Silica etching in unbuffered HF: how the rate responds to a changed bath

Question. A model borosilicate glass film on a silicon wafer is etched in 3 M HF (M = mol/L). How does the etch rate respond if, one change at a time, (a) the HF concentration is doubled to 6 M, (b) the bath is diluted to 0.03 M, or (c) strong acid is added to 1 M while total HF stays at 3 M? Predict sign and size first, then calculate.

Comment 1, on the premises.
The rate is taken as R = k[HF₂⁻], with k the same in all baths and concentrations at the surface equal to those in the bulk. The bath is fresh, so etch products bind no fluoride. Activities are ideal. Dissolved fluoride consists of HF, F⁻ and HF₂⁻, and OH⁻ is left out of the charge balance. With c = [HF], the free HF concentration, and f = [F⁻]:
Kₐ = [H⁺]f/c, assumed to be 7 × 10⁻⁴ M
K₂ = [HF₂⁻]/(cf), assumed to be 4 M⁻¹
All numerical results below belong to this model.

Comment 2, on where the square root comes from.
In pure HF, each H⁺ is balanced by F⁻ or HF₂⁻:
[H⁺] = f + K₂cf = f(1 + K₂c).
Putting this into Kₐ gives f²(1 + K₂c) = Kₐc, hence
f = √(Kₐc/(1 + K₂c)) and R = kK₂c√(Kₐc/(1 + K₂c)).

Comment 3, on the order in free HF.
Take the logarithm of R and differentiate with respect to ln c. The factor c gives 1, the root of c gives 1/2, and the root of 1 + K₂c takes away K₂c/(2(1 + K₂c)). The sum is
n = d ln R/d ln c = 1 + 1/(2(1 + K₂c)).
It falls from 3/2 at K₂c ≪ 1 to 1 at K₂c ≫ 1. Kₐ scales the rate but drops out of n.

Comment 4, on the concentration written on the bottle.
The label states total HF, not free HF. Since HF₂⁻ holds two fluorines,
C = c + f + 2K₂cf.
At C = 3 M this gives c = 2.71 M; the other 9.6 % of the fluorine sits in the two ions. The order in C is n divided by d ln C/d ln c. Because d ln f/d ln c = n − 1, that divisor is
[c + (n − 1)f + 2nK₂cf]/C = 1 − (n − 1)f/C,
so that
m = d ln R/d ln C = n/(1 − (n − 1)f/C).
At 3 M, n = 1.0422 and m = 1.0424.

Comment 5, on the limits of m.
As c grows, n falls. So does f/C = 1/(c/f + 1 + 2K₂c), because c/f = √(c(1 + K₂c)/Kₐ) grows. Therefore m falls steadily as the bath becomes stronger. Its upper limit is 3, not 3/2: at extreme dilution HF is almost fully dissociated, so f ≈ C, c ≈ C²/Kₐ and [HF₂⁻] ∝ C³. Its lower limit is 1.

The two orders nearly coincide in strong baths and part on dilution, where m climbs past 3/2 towards 3 while n levels off at 3/2. The curves show m, the order in total HF, and n, the order in free HF, against the total concentration C for baths without added acid, with Kₐ = 7 × 10⁻⁴ M and K₂ = 4 M⁻¹ held fixed.

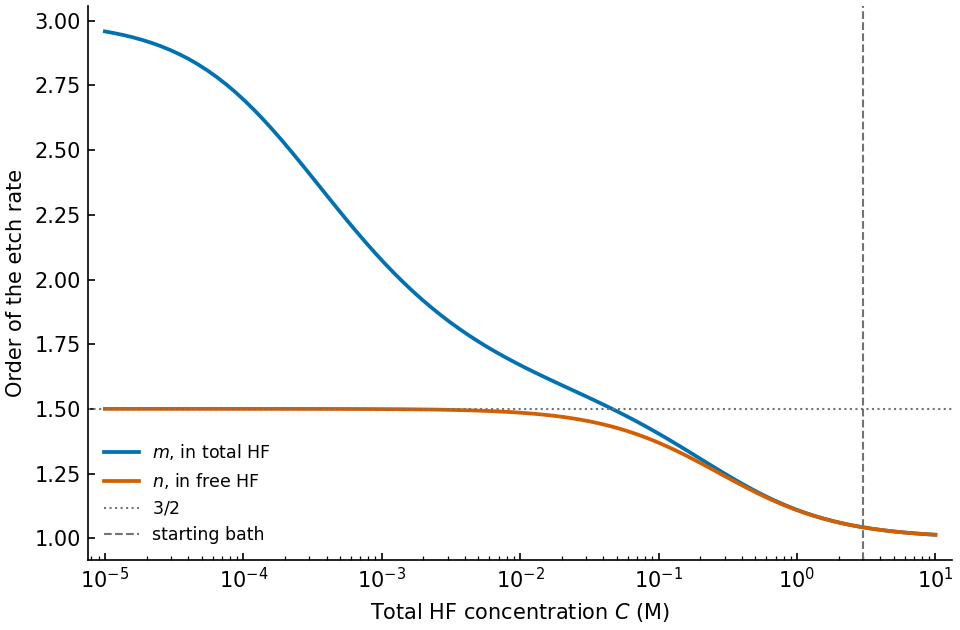

Comment 6, on change (a), doubling.
Reasoning: the rate rises. Between 3 and 6 M the order lies between 1 and its starting value m, so the factor lies between 2 and 2ᵐ = 2.060.
Calculation: solving the fluorine balance at 6 M gives c = 5.43 M, and the rate is multiplied by 2.044.

Comment 7, on change (b), dilution.
Reasoning: the rate falls by more than the concentration does, because m > 1. It also falls below the value obtained by holding m at its starting value, because m grows on the way down. That value is 0.00823 of the original rate.
Calculation: c = 0.0252 M, and the rate is 0.00294 of the original. The local orders are now n = 1.45 and m = 1.55. Here m exceeds 3/2 although n cannot.

Comment 8, on change (c), strong acid.
Reasoning: n cannot predict this change, because the charge balance behind it has changed. For fully dissociated acid of concentration A,
[H⁺] = A + f(1 + K₂c).
Thus [H⁺] > A, while c < C. Since [HF₂⁻] = K₂Kₐc²/[H⁺], it must stay below K₂KₐC²/A. This bound is 0.183 of the original [HF₂⁻], so the rate falls at least to that fraction.
Calculation: the balance is now f²(1 + K₂c) + Af = Kₐc, with the positive root
f = [−A + √(A² + 4(1 + K₂c)Kₐc)]/(2(1 + K₂c)).
Together with the fluorine balance it gives c = 2.95 M and a rate 0.173 of the original.

Comment 9, on the order after acid is added.
Differentiating the last balance at fixed A gives
d ln R/d ln c = 1 + (A + f)/(A + 2f(1 + K₂c)).
For A = 0 this returns n. For A ≫ f(1 + K₂c) it tends to 2, since [H⁺] is then fixed by the acid and [HF₂⁻] ∝ c². In bath (c) it equals 1.95. The acid lowers the rate and raises its order in free HF.